HEAT DRAWN FROM A RADIATING FILAMENT BY ITS COLD CLAMPS

A straight filament of radius r carries a steady current I between two posts held at the temperature Tc. The thermal conductivity k, the resistivity ρ and the total hemispherical emissivity ε are constants. The temperature is uniform over each cross-section, the wire ends take the temperature of the posts, and the surface loses heat by radiation alone. Radiation arriving from the surroundings is set to zero at first. The wire is long: away from the posts its temperature levels off at T0 > Tc, with zero gradient and zero curvature.

The coordinate x runs from one clamp (x = 0) into the wire, and a prime denotes d/dx. The heat flux into this clamp is q = k T′(0), counted positive when heat leaves the wire. The Stefan–Boltzmann constant is σ.

The numbers belong to a model metal filament with T0 = 2000 K and r = 0.25 mm. Its assumed parameters are k = 60 W/(m K), ε = 0.25 and a water-cooled post temperature Tc = 320 K.

1. A WRONG ATTEMPT

The derivation in this section is wrong, and so is its answer.

A slice of length dx gains heat by conduction at the rate π r² k T″ dx and radiates 2π r ε σ T⁴ dx. Setting the gain equal to the loss and dividing by π r² dx gives

k T″ = (2εσ/r) T⁴.   (W1)

Multiply by T′ and integrate from the clamp, where T = Tc and T′ = q/k, to mid-span, where T = T0 and T′ = 0:

(k/2)[0 − (q/k)²] = (2εσ/(5r)) (T0⁵ − Tc⁵).

Solving for the square of the flux gives

q² = −(4kεσ/(5r)) (T0⁵ − Tc⁵).   (W2)

The minus sign is read as a statement that heat flows towards negative x, and it is dropped:

q_wrong = √[(4kεσ/(5r)) (T0⁵ − Tc⁵)].   (W3)

For the model filament this gives 9.33 W/mm², or π r² q_wrong = 1.83 W into each clamp. This is the wrong answer.

2. THE SYMPTOM

Formula (W3) has the units of a heat flux and vanishes at Tc = T0, so neither of these checks exposes it. The line before it does. The flux q is real, so q² cannot be negative, yet the right side of (W2) is negative for every Tc < T0. The direction of heat flow is carried by the sign of q, and squaring removes that sign. The minus in (W2) is therefore a contradiction and says nothing about direction.

Two further tests trace the contradiction to its source.

First, put T = T0 at mid-span into (W1). The curvature there is T″ = 2εσT0⁴/(kr), which is positive. With T′ = 0, mid-span is then a minimum of the temperature, and the wire grows hotter towards the posts. This contradicts Tc < T0.

Second, integrate (W1) once from the clamp to mid-span. The left side is k(0 − T′(0)) = −q, so

q = −(2εσ/r) ∫ T⁴ dx < 0.

Equation (W1) makes the posts feed heat into the wire to supply everything it radiates. It describes a filament without current, heated from its ends.

3. THE FAULTY LINE

The first faulty line is (W1). It omits the Joule heat, which is what balances the radiation at T0. Dropping the minus sign between (W2) and (W3) is a second fault, and it hides the first. Keeping the sign would have stopped the attempt at (W2), but it would not have produced the correct flux, because the missing term was lost earlier.

4. THE MENDED DERIVATION

The slice has resistance ρ dx/(π r²), so the current releases the heat I²ρ dx/(π r²) in it. The steady balance per unit volume is

k T″ + I²ρ/(π²r⁴) − (2εσ/r) T⁴ = 0.   (1)

Far from the clamps T″ = 0 and T = T0, which fixes the Joule term:

I²ρ/(π²r⁴) = (2εσ/r) T0⁴.   (2)

The current is the same in every cross-section and ρ is constant, so this value holds along the whole wire, including the cool ends. Inserting (2) in (1) gives

k T″ = (2εσ/r) (T⁴ − T0⁴).   (3)

The right side vanishes at T0 and is negative below it. The level part of the wire is now a solution, and the profile bends downwards towards the clamp.

Equation (3) also survives uniform irradiation. Let the surroundings be black at temperature Ts, and let the wire absorb their radiation with absorptivity ε. This adds (2εσ/r)Ts⁴ to the left side of (1). Condition (2) then fixes the Joule term at (2εσ/r)(T0⁴ − Ts⁴), and Ts cancels from (3).

Multiply (3) by 2T′/k and integrate from the clamp to the level part, where T′ = 0:

T′(0)² = (4εσ/(kr)) ∫ (T0⁴ − T⁴) dT, taken from Tc to T0.

The integral is T0⁴(T0 − Tc) − (T0⁵ − Tc⁵)/5. Collecting terms and multiplying by k² gives the flux:

q = √[(4kεσ/r) (4T0⁵/5 − T0⁴Tc + Tc⁵/5)].   (4)

The decay length. Close to T0 write T = T0 − θ with θ much smaller than T0. To first order T⁴ − T0⁴ = −4T0³θ, and (3) becomes

θ″ = θ/ℓ²,   ℓ = √[kr/(8εσT0³)].   (5)

The solution that levels off is θ ∝ exp(−x/ℓ). For the model filament ℓ = 4.07 mm.

A compact form. With t = Tc/T0 and g(t) = 4 − 5t + t⁵, equations (4) and (5) combine to

q = (kT0/ℓ) √[g(t)/10].   (6)

The polynomial factorises as

g(t) = (1 − t)² (4 + 3t + 2t² + t³),

so q² is positive for every clamp colder than T0, and the symptom of Section 2 is gone. As t → 1 the second factor tends to 10 and (6) becomes q = k(T0 − Tc)/ℓ. This is k times the gradient of the exponential profile at the clamp, as (5) requires.

An energy check. Integrating (3) once from the clamp to the level part gives

π r² q = 2π r εσ ∫ (T0⁴ − T⁴) dx.   (7)

The left side is the heat entering the clamp. The right side is the Joule heat that the cooled end does not radiate. The clamp is thus supplied by the current, whereas in (W1) the clamp supplied the wire.

5. HOW LONG IS LONG

Let a wire of finite half-span L carry the current fixed by (2), with T0 now denoting the temperature at which Joule heat and radiation balance. Its mid-span temperature is y_m T0 with y_m < 1. Integrating (3) from the clamp to mid-span, where T′ = 0, replaces g(t) in (6) by g(t) − g(y_m). With y = T/T0, the half-span follows from dx = dT/T′:

L = ℓ√10 ∫ dy/√[g(y) − g(y_m)], taken from t to y_m.   (8)

The substitution y = y_m − s² removes the singularity of the integrand at the upper limit.

Take y_m = 0.99. For the model filament (8) gives L = 22.7 mm, which is 5.59 decay lengths. The flux then lies below the long-wire value (4), at the same current, by the fraction 1 − √[1 − g(y_m)/g(t)], which is 0.015 %.

6. THE SIZE OF THE ERROR

For the long model filament, equation (4) and the wrong formula (W3) give:

Flux into a clamp, correct: 16.7 W/mm²
Flux into a clamp, wrong attempt: 9.33 W/mm²
Heat into one clamp, correct: 3.28 W
Heat into one clamp, wrong attempt: 1.83 W

The attempt misses 1.45 W at each clamp, or 2.89 W for the pair. It underestimates the clamp loss by 44.1 %.

The correct loss can also be stated as a length of wire. In the level part the Joule heat per unit length is 2π r εσT0⁴, which is 3.56 W/cm for the model filament. Each clamp therefore takes as much heat as the current releases in 9.20 mm of wire.

The ratio of the two answers is

q_wrong/q = √[(1 − t⁵)/(4 − 5t + t⁵)].   (9)

The parameters k, ε and r cancel, so the relative error depends on Tc/T0 alone. As t → 0 the ratio tends to 1/2.

The error changes sign as the clamp warms. The numerator minus the denominator under the root in (9) is −3 + 5t − 2t⁵. This function is concave for t > 0, equals −3 at t = 0, and reaches zero at t = 1 with slope −5. It therefore has one zero between 0 and 1, at t = 0.644. The wrong formula gives too little heat for colder clamps and too much for warmer ones. At the crossing its number agrees with (4), although its derivation is still wrong.

How does the error of the wrong formula change as the clamp warms? The plot shows the fluxes from (4) and (W3) against Tc for T0 = 2000 K, r = 0.25 mm, k = 60 W/(m K) and ε = 0.25. The wrong curve starts at half the correct one, crosses it at Tc = 1290 K and stays above it until both fall to zero at T0.

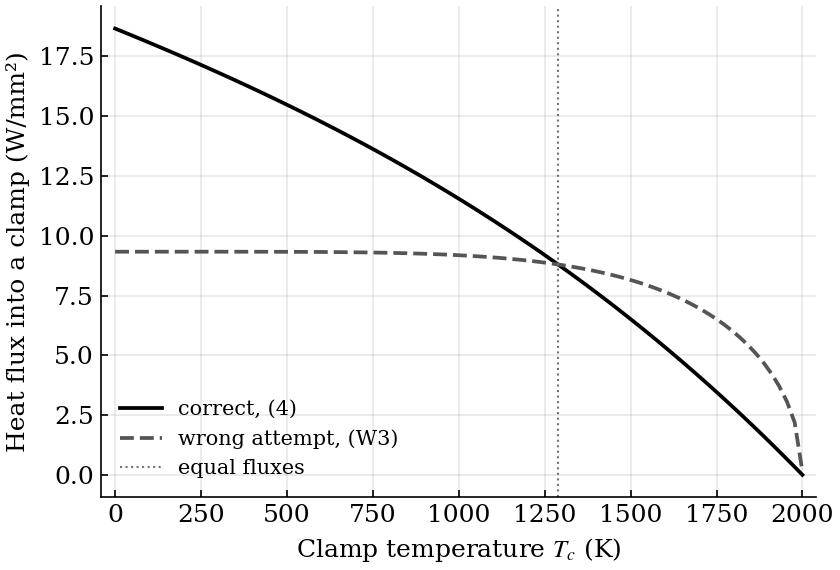

The signed squares show what the omission did. Subtracting (W2) from the square of (4) leaves

(4kεσ/r) T0⁴ (T0 − Tc).

This is the contribution of the Joule term to the first integral. Adding it to (W2) turns the impossible negative square into the correct positive one.